# Inferring the parameters of a hydrolysing AlCl₃ deposit

## Model

A planar AlCl₃ deposit on an exhaust-line wall meets moist gas from time $t=0$. The model reaction is

$$\mathrm{AlCl_3+3\,H_2O\rightarrow Al(OH)_3+3\,HCl}.$$

It releases heat $q>0$ per mole of water and leaves a porous, inert crust between the surface, $x=0$, and a sharp front, $x=L(t)$. The premises are:

- The crust fills the volume of the deposit it replaces. Converting unit volume consumes $n$ moles of water.
- The water concentration $c$ in the pore gas is held at $c_s$ at the surface and is zero at the front.
- Water moves by Fick diffusion and heat by conduction. The effective diffusivity $D$ and conductivity $k$ are constant and refer to the full cross-section.
- The surface temperature $T_s$ is held fixed, and all reaction heat leaves through the crust.
- The profiles are quasi-steady: storage of water and heat in the crust is omitted.

## Why the thickness cancels

Without storage or sources inside the crust, both profiles are linear. Thus $c=c_s(1-x/L)$, and the inward water flux is $J=Dc_s/L$. With the front at temperature $T_f$ and $\Delta T=T_f-T_s$, the outward heat flux is $\Phi=k\,\Delta T/L$. The heat balance $\Phi=qJ$ gives

$$\Delta T=\frac{qDc_s}{k}. \tag{1}$$

Doubling the thickness halves the heat production and doubles the thermal resistance, so $\Delta T$ stays the same.

The front advances according to $n\,dL/dt=J$. Integrating from $L(0)=0$ gives

$$L=\sqrt{\frac{2Dc_st}{n}},\qquad \Phi=q\sqrt{\frac{nDc_s}{2t}}. \tag{2}$$

By Eq. (1), temperature readings at any number of thicknesses determine just the combination $G=qD/k$. Readings of $L$ and $\Phi$ separate its three factors.

## Data

The following values were made for this exercise and rounded as data are. The parameters inferred from them describe the model deposit.

The surface concentration is $c_s$ = 0.50 mol/m³, and the water demand is $n$ = 3.0 × 10⁴ mol/m³. Readings are taken at $N=4$ times.

| $t$ (s) | $L$ (mm) | $\Phi$ (W/m²) | $\Delta T$ (K) |
|---|---|---|---|
| 3600 | 0.71 | 281 | 2.06 |
| 14400 | 1.36 | 149 | 1.93 |
| 32400 | 2.11 | 94 | 2.03 |
| 57600 | 2.73 | 74 | 1.97 |

Errors are stated as standard deviations of logarithms, which to first order are relative errors. Each reading has $s_L$ = 2 %, $s_\Phi$ = 3 % or $s_T$ = 3 %. The errors $s_c$ = 3 % of $c_s$ and $s_n$ = 8 % of $n$ are shared by all rows. All these errors are independent, and the times are taken as error-free.

**Find $D$, $k$ and $q$ with their errors, and test whether $\Delta T$ depends on thickness.**

## Inversion

Equations (1) and (2) make $L/\sqrt t$, $\Phi\sqrt t$ and $\Delta T$ three constants. The least-squares estimate of each constant's logarithm is the mean of its logarithms over the rows. The fitted curves therefore pass through the geometric means of the columns, marked by bars. Solving for the parameters gives

$$D=\frac{n\bar L^2}{2c_s\bar t},\qquad k=\frac{\bar\Phi\,\bar L}{\overline{\Delta T}},\qquad q=\frac{2\bar\Phi\,\bar t}{n\bar L}. \tag{3}$$

The means are $\bar t$ = 17636 s, $\bar L$ = 1.536 mm, $\bar\Phi$ = 130.6 W/m² and $\overline{\Delta T}$ = 1.997 K. Dividing each logarithmic residual by its error and summing the squares gives $\chi^2$ = 9.6 for $12-3=9$ degrees of freedom.

Inserting the estimates of Eq. (3) into Eqs. (1) and (2), at the given $c_s$ and $n$, yields the three fitted lines, plotted with the readings on logarithmic axes. Each quantity is divided by its geometric mean, so the lines cross at $\bar t$. The thickness grows as $t^{1/2}$ while the heat flux falls as $t^{-1/2}$, which leaves $\Delta T=\Phi L/k$ constant.

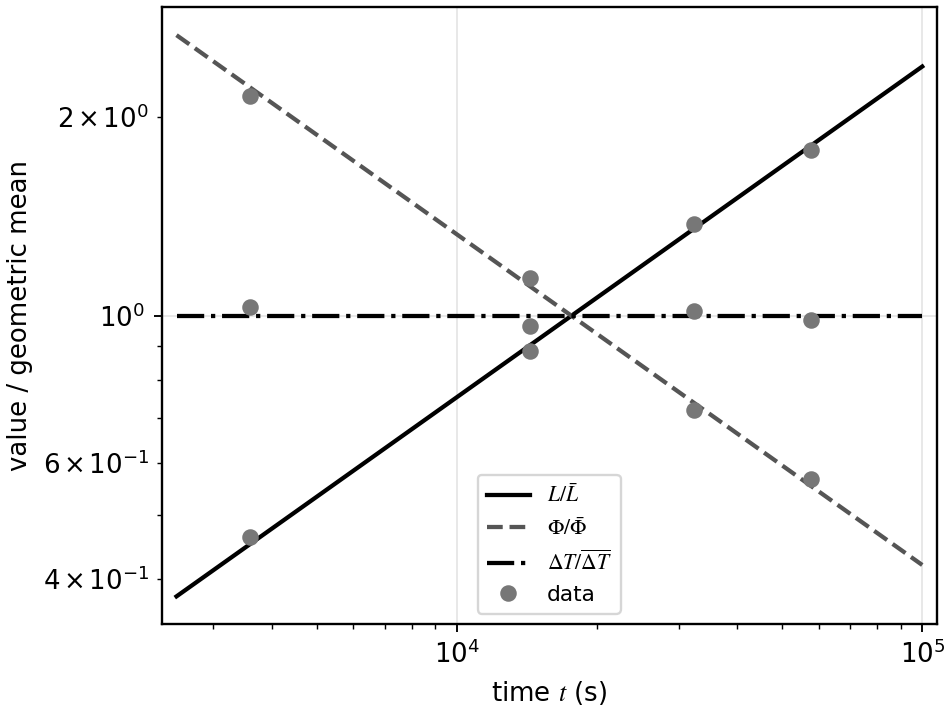

To test the cancellation, allow $\Delta T\propto L^m\propto t^{m/2}$. With $w_i=\ln(t_i/\bar t)$, linear regression gives the exponent and its standard error:

$$m=\frac{2\sum_i w_i\ln(\Delta T_i/\overline{\Delta T})}{\sum_i w_i^2},\qquad \sigma_m=\frac{2s_T}{\sqrt{\sum_i w_i^2}}.$$

The result, $m$ = -0.022 ± 0.029, lies within one standard error of zero, while the crust thickens by a factor of 3.8.

## How the errors carry through

Let $e$ denote the error in the logarithm of a quantity, using the geometric mean for each measured column. Taking logarithms of Eq. (3) gives

$$e_D=2e_L+e_n-e_c,\qquad e_k=e_\Phi+e_L-e_T,\qquad e_q=e_\Phi-e_L-e_n. \tag{4}$$

Averaging divides the variance of a reading by $N$ but leaves the shared errors unchanged. Independent variances add, so the standard deviations $u$ of the parameters' logarithms obey

$$u_D^2=\frac{4s_L^2}{N}+s_n^2+s_c^2,\qquad u_k^2=\frac{s_\Phi^2+s_L^2+s_T^2}{N},\qquad u_q^2=\frac{s_\Phi^2+s_L^2}{N}+s_n^2.$$

| Parameter | Estimate | Error $u$ |
|---|---|---|
| $D$ | 4.0 × 10⁻⁶ m²/s | 8.8 % |
| $k$ | 0.100 W/(m K) | 2.3 % |
| $q$ | 100 kJ/mol | 8.2 % |

The water demand supplies more than half of the variance of both $D$ and $q$, and further rows do not reduce this contribution. Since $e_n$ and $e_L$ enter $e_D$ and $e_q$ with opposite signs, the two estimates are anticorrelated, with coefficient

$$\rho=-\frac{2s_L^2/N+s_n^2}{u_Du_q},$$

which equals -0.92.

## Predicting the rise at another humidity

For $G=qD/k$, Eq. (4) gives $e_G=e_q+e_D-e_k=e_T-e_c$. The errors of thickness, heat flux and water demand cancel:

$$G=\frac{\overline{\Delta T}}{c_s},\qquad u_G^2=\frac{s_T^2}{N}+s_c^2.$$

Hence $G$ = 3.99 K m³/mol, with an error of 3.4 %. Treating $q$, $D$ and $k$ as independent would overstate this error as 12.2 %.

At a specified surface concentration of 0.80 mol/m³ and the same surface temperature, the model's front runs 3.19 ± 0.11 K above the surface, for any crust thickness at which the premises hold.